\paragraph{On the premises and the sign convention.}
SI units are used. The electron has charge $-e$ and mass $m$, and the classical electron radius is
\begin{equation}
r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}.
\label{eq:re}
\end{equation}
A field is the real part of a complex amplitude times $\mathrm e^{-i\omega t}$. A wave travelling along $+z$ in vacuum is then $\mathrm e^{ikz}$, with $k=\omega/c=2\pi/\lambda$. For the opposite time factor, every complex expression below is to be replaced by its conjugate. Four premises are used.
\begin{enumerate}
\item The electrons respond linearly and nonrelativistically to the electric field. The magnetic force is left out, and the nuclei are at rest.
\item The atoms respond independently and isotropically, each as a set of damped oscillators driven by the macroscopic field.
\item For refraction, matter is replaced by its mean density. In a crystal this means that no Bragg reflection is excited.
\item The mean susceptibility $\chi_0$, defined below, satisfies $|\chi_0|\ll1$.
\end{enumerate}

\paragraph{On the minus sign in the scattering amplitude.}
An electron bound with frequency $\omega_\nu$ and damping rate $\gamma_\nu>0$ obeys $m(\ddot{\mathbf x}+\gamma_\nu\dot{\mathbf x}+\omega_\nu^2\mathbf x)=-e\mathbf E$. In the steady state each time derivative becomes a factor $-i\omega$, and the dipole moment $\mathbf p=-e\mathbf x$ is
\begin{equation}
\mathbf p=-\frac{e^2}{m\omega^2}\,f_\nu\,\mathbf E,\qquad
f_\nu=\frac{\omega^2}{\omega^2-\omega_\nu^2+i\gamma_\nu\omega}.
\label{eq:dipole}
\end{equation}
A free, undamped electron has $f_\nu=1$, and its dipole moment is opposite to the field. By Maxwell's equations, an oscillating dipole produces at a distance $R$ the field
\begin{equation}
\mathbf E_{\rm s}=\frac{1}{4\pi\varepsilon_0}\left[k^2\mathbf p+\nabla(\mathbf p\cdot\nabla)\right]\frac{\mathrm e^{ikR}}{R}.
\label{eq:field}
\end{equation}
For $kR\gg1$ the gradient term removes the component of $\mathbf p$ along the line of sight. Since $k^2e^2/(4\pi\varepsilon_0m\omega^2)=r_e$, the far field is
\begin{equation}
\mathbf E_{\rm s}=-r_ef_\nu\,\mathbf E_\perp\frac{\mathrm e^{ikR}}{R},
\label{eq:far}
\end{equation}
where $\mathbf E_\perp$ is the part of the driving field transverse to that line. The forward amplitude is $-r_ef_\nu$, and its minus sign is that of the dipole moment in \eqref{eq:dipole}.

\paragraph{On the sign of $f''$.}
A neutral atom of atomic number $Z$ is given oscillators of weights $g_\nu\ge0$ with $\sum_\nu g_\nu=Z$, which is the Thomas--Reiche--Kuhn sum rule of nonrelativistic theory. The real dispersion corrections $f'$ and $f''$ are defined by
\begin{equation}
\sum_\nu g_\nu f_\nu=Z+f'-if''.
\label{eq:fdef}
\end{equation}
With $D_\nu=(\omega^2-\omega_\nu^2)^2+\gamma_\nu^2\omega^2$, the real and imaginary parts of \eqref{eq:dipole} give
\begin{equation}
f'=\sum_\nu g_\nu\frac{\omega_\nu^2(\omega^2-\omega_\nu^2)-\gamma_\nu^2\omega^2}{D_\nu},\qquad
f''=\sum_\nu g_\nu\frac{\gamma_\nu\omega^3}{D_\nu}.
\label{eq:fpfpp}
\end{equation}
Damping thus makes $f''$ positive, provided it enters as $-if''$ with the time factor $\mathrm e^{-i\omega t}$. The form $+if''$ belongs to $\mathrm e^{+i\omega t}$.

\paragraph{On why the size of the atom drops out.}
The spatial distribution of the response needs one more premise. The free-electron part $Z$ of \eqref{eq:fdef} is spread over the electron density $\rho_a$ of atom $a$, and the correction $f'-if''$ is placed at its nucleus $\mathbf r_a$. The latter is the dipole approximation for the resonant response. With $\delta_{\rm D}$ the Dirac function, the effective electron density is
\begin{equation}
\rho(\mathbf r)=\sum_a\left[\rho_a(\mathbf r-\mathbf r_a)+(f'_a-if''_a)\,\delta_{\rm D}(\mathbf r-\mathbf r_a)\right].
\label{eq:rho}
\end{equation}
A volume element at $\mathbf r$ is driven with the phase factor $\mathrm e^{i\mathbf k\cdot\mathbf r}$. Its path to a distant observer in the direction of $\mathbf k'$ adds the factor $\mathrm e^{-i\mathbf k'\cdot\mathbf r}$. With $\mathbf Q=\mathbf k'-\mathbf k$, an atom at the origin therefore has the scattering factor
\begin{equation}
f_a(\mathbf Q)=f_a^0(\mathbf Q)+f'_a-if''_a,\qquad
f_a^0(\mathbf Q)=\int\rho_a(\mathbf r)\,\mathrm e^{-i\mathbf Q\cdot\mathbf r}\,d^3r .
\label{eq:atom}
\end{equation}
In the forward direction the two phase factors cancel at every point, so $f_a^0(0)=Z_a$ whatever the shape of the electron cloud. For $N_j$ atoms of species $j$ per unit volume, the mean of \eqref{eq:rho} is
\begin{equation}
\bar\rho=\sum_jN_j\,(Z_j+f'_j-if''_j).
\label{eq:mean}
\end{equation}

\paragraph{On the susceptibility.}
By \eqref{eq:dipole}, the dipole moment per unit volume is $\mathbf P=-e^2\rho\,\mathbf E/(m\omega^2)$. The susceptibility is defined by $\mathbf P=\varepsilon_0\chi\mathbf E$. Because $e^2/(\varepsilon_0m\omega^2)=4\pi r_e/k^2=r_e\lambda^2/\pi$, the susceptibility and its mean are
\begin{equation}
\chi(\mathbf r)=-\frac{r_e\lambda^2}{\pi}\,\rho(\mathbf r),\qquad
\chi_0=-\frac{r_e\lambda^2}{\pi}\,\bar\rho .
\label{eq:chi}
\end{equation}

\paragraph{On how spherical waves add up to a plane wave.}
Take a laterally infinite sheet of thickness $dz'$ at $z'$, lit at normal incidence, so that all its dipoles oscillate in phase. A ring of radius $s$ lies at the distance $R=\sqrt{s^2+(z-z')^2}$ from an observer on the axis at $z$. Since $s\,ds=R\,dR$, the growth of the ring area cancels the factor $1/R$:
\begin{equation}
S=\int_0^\infty\frac{\mathrm e^{ikR}}{R}\,2\pi s\,ds=2\pi\int_{|z-z'|}^\infty\mathrm e^{ikR}\,dR .
\label{eq:rings}
\end{equation}
For real $k$ the last integral oscillates without converging. It is defined by giving $k$ a positive imaginary part, which damps the outgoing waves, and letting that part tend to zero afterwards. The upper limit then contributes nothing, and
\begin{equation}
S=\frac{2\pi i}{k}\,\mathrm e^{ik|z-z'|}=i\lambda\,\mathrm e^{ik|z-z'|}.
\label{eq:S}
\end{equation}
No polarization factor is missing from this sum. The gradient term of \eqref{eq:field}, summed over the sheet, contains $(\mathbf p\cdot\nabla)S$. This vanishes, because $\mathbf p$ lies in the sheet and $S$ does not vary along it. The remaining term gives, in the near zone as in the far zone,
\begin{equation}
dE_{\rm s}(z)=-ir_e\lambda\bar\rho\,E(z')\,\mathrm e^{ik|z-z'|}\,dz'
=\frac{ik\chi_0}{2}\,E(z')\,\mathrm e^{ik|z-z'|}\,dz' .
\label{eq:sheet}
\end{equation}
The factor $i$ decides the roles of the two parts of $\bar\rho$. The real part produces a wave in quadrature with the driving field, which shifts its phase. The part containing $-if''$ acquires the factor $(-i)(-i)=-1$ and produces a wave in antiphase, which reduces the amplitude.

\paragraph{On the step from a thin slab to an index.}
Write $E(z)=A(z)\,\mathrm e^{ikz}$ and keep, for the moment, the forward waves of \eqref{eq:sheet}. A slab of thickness $\Delta z$ with $r_e\lambda|\bar\rho|\Delta z\ll1$ multiplies $A$ by $1-ir_e\lambda\bar\rho\,\Delta z$. Each slab is driven by the field that has left the preceding one, so the factors multiply. For a plate of thickness $d$ cut into $M$ slabs,
\begin{equation}
\frac{A(d)}{A(0)}=\lim_{M\to\infty}\left(1-\frac{ir_e\lambda\bar\rho\,d}{M}\right)^{M}=\exp(-ir_e\lambda\bar\rho\,d).
\label{eq:product}
\end{equation}
This product contains repeated forward scattering to all orders, so the total phase shift need not be small. A medium of refractive index $n$ carries the wave $\mathrm e^{inkz}$, for which the same ratio is $\exp[i(n-1)kd]$. Agreement for every $d$ requires $n-1=-r_e\lambda\bar\rho/k=\chi_0/2$. Inserting \eqref{eq:mean} gives
\begin{equation}
n=1-\delta+i\beta,
\label{eq:n}
\end{equation}
\begin{equation}
\delta=\frac{r_e\lambda^2}{2\pi}\sum_jN_j(Z_j+f'_j),\qquad
\beta=\frac{r_e\lambda^2}{2\pi}\sum_jN_jf''_j ,
\label{eq:deltabeta}
\end{equation}
and, by \eqref{eq:chi},
\begin{equation}
\chi_0=-2\delta+2i\beta .
\label{eq:chi0}
\end{equation}

\paragraph{On the backward waves and the fate of the incident wave.}
A sheet radiates equally in both directions, so dropping the backward waves has to be justified. Let the medium fill $z>0$ and keep both directions. The field is the incident wave plus the waves of all sheets:
\begin{equation}
E(z)=E_0\mathrm e^{ikz}+\frac{ik\chi_0}{2}\int_0^\infty\mathrm e^{ik|z-z'|}E(z')\,dz' .
\label{eq:integral}
\end{equation}
Try $E=E_1\mathrm e^{inkz}$ for $z>0$, with $\operatorname{Im}n>0$. Splitting the integral at $z'=z$ gives
\begin{equation}
E_1\mathrm e^{inkz}=E_0\mathrm e^{ikz}+\frac{\chi_0E_1}{2}
\left[\frac{\mathrm e^{inkz}-\mathrm e^{ikz}}{n-1}-\frac{\mathrm e^{inkz}}{n+1}\right].
\label{eq:split}
\end{equation}
The first fraction comes from the sheets upstream and the second from those downstream. The two exponentials are linearly independent, so their coefficients balance separately:
\begin{equation}
n^2=1+\chi_0,\qquad E_1=\frac{2E_0}{1+n}.
\label{eq:nsq}
\end{equation}
The second relation is the condition that the scattered waves cancel the incident wave inside the medium. In \eqref{eq:split} the backward contribution to $\mathrm e^{inkz}$ is smaller than the forward one by the factor $|n-1|/|n+1|$, which is $|\chi_0|/4$ to leading order. Correspondingly, the expansion
\begin{equation}
n=1+\frac{\chi_0}{2}-\frac{\chi_0^2}{8}+\dots
\label{eq:expand}
\end{equation}
shows that \eqref{eq:n} has a relative error $|\chi_0|/4$ in $n-1$, to leading order. This is where the fourth premise enters. For $z<0$, equation \eqref{eq:integral} gives a reflected wave of amplitude $E_0(1-n)/(1+n)$, so the reflected fraction of the intensity at normal incidence is of second order in $\chi_0$.

\paragraph{On the link between $\beta$ and attenuation.}
The intensity is proportional to $|\mathrm e^{inkz}|^2=\mathrm e^{-2k\beta z}$. The linear attenuation coefficient $\mu$ is defined by writing this as $\mathrm e^{-\mu z}$. Hence
\begin{equation}
\beta=\frac{\mu\lambda}{4\pi},\qquad
\mu=\sum_jN_j\sigma_j,\qquad
\sigma_j=2r_e\lambda f''_j .
\label{eq:mu}
\end{equation}
The last relation is the optical theorem, $\sigma_j=(4\pi/k)\operatorname{Im}[-r_ef_j(0)]$. An energy balance confirms its factor. One oscillator loses the mean power $m\gamma_\nu\omega^2|\mathbf x|^2/2$, with $|\mathbf x|^2=e^2|\mathbf E|^2/(m^2D_\nu)$. Division by the incident intensity $\varepsilon_0c|\mathbf E|^2/2$ gives the cross section
\begin{equation}
\sigma_\nu=\frac{4\pi r_ec\,\gamma_\nu\omega^2}{D_\nu}=2r_e\lambda\,\frac{\gamma_\nu\omega^3}{D_\nu}.
\label{eq:power}
\end{equation}
Summing with the weights $g_\nu$ and using \eqref{eq:fpfpp} returns $2r_e\lambda f''$. The coefficient $\mu$ in \eqref{eq:mu} therefore counts the same losses as are included in $f''$.

\paragraph{On the passage from $\chi_0$ to $\chi_h$.}
In a perfect crystal $\chi(\mathbf r)$ has the period of the lattice. Let $V$ be the cell volume, and define the reciprocal lattice vectors $\mathbf h$ by $\mathrm e^{i\mathbf h\cdot\mathbf T}=1$ for all lattice translations $\mathbf T$, so that they include the factor $2\pi$. The Fourier series is
\begin{equation}
\chi(\mathbf r)=\sum_{\mathbf h}\chi_h\,\mathrm e^{i\mathbf h\cdot\mathbf r},\qquad
\chi_h=\frac1V\int_{\rm cell}\chi(\mathbf r)\,\mathrm e^{-i\mathbf h\cdot\mathbf r}\,d^3r .
\label{eq:fourier}
\end{equation}
Electron clouds extend across cell boundaries, but a lattice translation leaves the exponential unchanged. The integral over one cell of the density of all atoms thus equals the integral over all space of the density of the atoms of one cell. Shifting the origin to each nucleus and using \eqref{eq:atom} and \eqref{eq:chi} gives
\begin{equation}
\chi_h=-\frac{r_e\lambda^2}{\pi V}\,F_h,\qquad
F_h=\sum_{a\in{\rm cell}}f_a(\mathbf h)\,\mathrm e^{-i\mathbf h\cdot\mathbf r_a}.
\label{eq:chih}
\end{equation}
At $\mathbf h=0$ the structure factor is $F_0=V\bar\rho$, and \eqref{eq:chi0} is recovered. A wave of wave vector $\mathbf k$ induces polarization waves at $\mathbf k+\mathbf h$ with amplitudes proportional to $\chi_h$. Refraction and Bragg scattering are thus governed by different Fourier coefficients of one function. Since $\rho_a$ is real, $f_a^0(-\mathbf h)=f_a^0(\mathbf h)^*$, and
\begin{equation}
\chi_{-h}-\chi_h^*=\frac{2ir_e\lambda^2}{\pi V}\sum_{a\in{\rm cell}}f''_a\,\mathrm e^{i\mathbf h\cdot\mathbf r_a}.
\label{eq:friedel}
\end{equation}
The relation $\chi_{-h}=\chi_h^*$ therefore holds when this sum vanishes, as it does without absorption.

\paragraph{On the free-electron limit.}
When $\omega$ far exceeds all $\omega_\nu$ and $\gamma_\nu$, both corrections in \eqref{eq:fpfpp} tend to zero. Then $\bar\rho$ is the electron density $n_e=\sum_jN_jZ_j$. With the plasma frequency defined by $\omega_p^2=n_ee^2/(\varepsilon_0m)=4\pi r_ec^2n_e$, equations \eqref{eq:chi} and \eqref{eq:deltabeta} become
\begin{equation}
\chi_0=-\frac{\omega_p^2}{\omega^2},\qquad
\delta=\frac{\omega_p^2}{2\omega^2},\qquad\beta=0 .
\label{eq:free}
\end{equation}
The fourth premise now reads $\omega^2\gg\omega_p^2$. By \eqref{eq:nsq} the wave number $K=nk$ obeys $\omega^2=\omega_p^2+c^2K^2$. The phase velocity $c/n$ exceeds $c$, while the group velocity $d\omega/dK=nc$ lies below it.

\paragraph{On the critical angle.}
Let a wave from vacuum meet a flat surface at the glancing angle $\theta$, measured from the surface, with its electric field parallel to the surface. Inside, the squared wave number is $k^2(1+\chi_0)$. The tangential component $k\cos\theta$ is conserved, so the normal component $q$ satisfies
\begin{equation}
q^2=k^2(1+\chi_0-\cos^2\theta)=k^2(\sin^2\theta-2\delta+2i\beta).
\label{eq:q}
\end{equation}
Continuity of the field and its normal derivative gives the reflection amplitude $(k\sin\theta-q)/(k\sin\theta+q)$. Take $\beta=0$ and $\delta>0$. For $\sin^2\theta<2\delta$, $q$ is imaginary, numerator and denominator are complex conjugates, and the reflection is total. The limiting angle is
\begin{equation}
\theta_c=\arcsin\sqrt{2\delta}=\sqrt{2\delta}\left(1+\frac{\delta}{3}+\dots\right)\simeq\sqrt{2\delta},
\label{eq:thetac}
\end{equation}
which is $\omega_p/\omega$ for free electrons, to leading order. For $\beta>0$ the decaying solution has $\operatorname{Re}q>0$, so the reflectivity is below one at every $\theta>0$. The angle $\theta_c$ then marks the zero of $\operatorname{Re}q^2$.

\paragraph{On why a zone plate calls for a phase shift of $\pi$.}
By \eqref{eq:product}, a layer of thickness $d$ multiplies the amplitude, relative to an equal path in vacuum, by
\begin{equation}
\tau=\mathrm e^{-i\phi-\kappa\phi},\qquad\phi=k\delta d,\qquad\kappa=\frac{\beta}{\delta}.
\label{eq:tau}
\end{equation}
Treat the zone plate as a thin mask, which multiplies the incident plane wave by its local transmission, and treat the propagation behind it as paraxial. For focal length $L$ and radius $s$, put $u=s^2/(\lambda L)$. The zones are open for $0<u<1$, filled for $1<u<2$, and repeat with period 2. A wave converging on the focus has the form $\mathrm e^{-iks^2/(2L)}=\mathrm e^{-i\pi u}$, and its Fourier coefficient in the transmitted field is
\begin{equation}
c_1=\frac12\int_0^1\mathrm e^{i\pi u}\,du+\frac{\tau}{2}\int_1^2\mathrm e^{i\pi u}\,du=\frac{i(1-\tau)}{\pi}.
\label{eq:c1}
\end{equation}
Equal intervals of $u$ have equal areas, so the fraction of the incident power carried by this wave is
\begin{equation}
\eta=|c_1|^2=\frac{1+\mathrm e^{-2\kappa\phi}-2\mathrm e^{-\kappa\phi}\cos\phi}{\pi^2}.
\label{eq:eta}
\end{equation}
Opaque zones give $1/\pi^2$. Without absorption, $\eta$ first reaches its maximum $4/\pi^2$ at $\phi=\pi$, where the filled zones add in phase with the open ones. The thickness for this shift is
\begin{equation}
d_\pi=\frac{\lambda}{2\delta}=\frac{\pi}{r_e\lambda\sum_jN_j(Z_j+f'_j)}.
\label{eq:dpi}
\end{equation}
With absorption, $d\eta/d\phi$ vanishes where
\begin{equation}
\sin\phi+\kappa\cos\phi-\kappa\,\mathrm e^{-\kappa\phi}=0 .
\label{eq:opt}
\end{equation}
The left side has the sign of $d\eta/d\phi$. For $\kappa>0$ it is positive at $\phi=\pi/2$ and negative at $\phi=\pi$, so a maximum lies between these phases, at a thickness below $d_\pi$.

\paragraph{On the numbers for a model gold zone plate.}
Take the photon energy $\hbar\omega=8$~keV and zones made of a model of gold, with $Z=79$. The model has an assumed number density $N=60$~nm$^{-3}$ and assumed dispersion corrections $f'=-5$ and $f''=7$. The results below belong to this model.

With $\lambda=0.1550$~nm and $r_e=2.818$~fm, equation \eqref{eq:deltabeta} gives
\begin{equation}
10^{6}\,\delta=47.8,\qquad10^{6}\,\beta=4.52,\qquad\kappa=0.0946.
\label{eq:numbers}
\end{equation}
The relative error $|\chi_0|/4$ found from \eqref{eq:expand} is 24 parts per million, so the fourth premise is met. The critical angle is $\theta_c=9.78$~mrad, and the attenuation length is $1/\mu=2.73$~$\mu$m. By \eqref{eq:dpi}, the thickness for a phase shift of $\pi$ is
\begin{equation}
d_\pi=1.62\ \mu\mathrm m .
\label{eq:result}
\end{equation}
Treating all electrons as free would give $\hbar\omega_p=80.8$~eV and, through \eqref{eq:free}, the thickness 1.52~$\mu$m. The negative $f'$ increases the required thickness over this value by the factor $Z/(Z+f')=1.07$.

At $d_\pi$ a filled zone transmits the fraction $\mathrm e^{-\mu d_\pi}=\mathrm e^{-2\pi\kappa}=0.552$ of the intensity, and \eqref{eq:eta} gives the efficiency $\eta=(1+\mathrm e^{-\pi\kappa})^2/\pi^2=30.8\,\%$. The root of \eqref{eq:opt} lies at $\phi=0.947\,\pi$. Thinning the zones from 1.62~$\mu$m to the corresponding 1.53~$\mu$m raises the efficiency of the model to $31.0\,\%$.

Absorption lowers the maximum of the efficiency from $4/\pi^2=40.5\,\%$ but moves it only slightly below $d_\pi$, as the figure shows by plotting \eqref{eq:eta} against the zone thickness at $\hbar\omega=8$~keV, for the model with $\kappa=0.0946$ and for the same $\delta$ with $\kappa=0$. The maximum is broad and remains about three times the value $1/\pi^2$ of opaque zones. Near $2d_\pi$ the waves from the filled and open zones are in antiphase, and they cancel completely only without absorption.

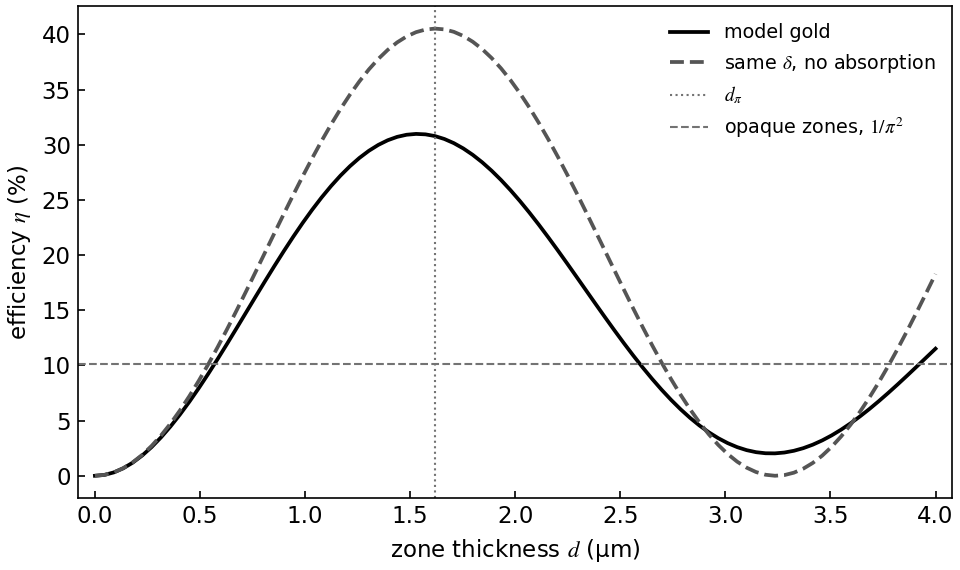

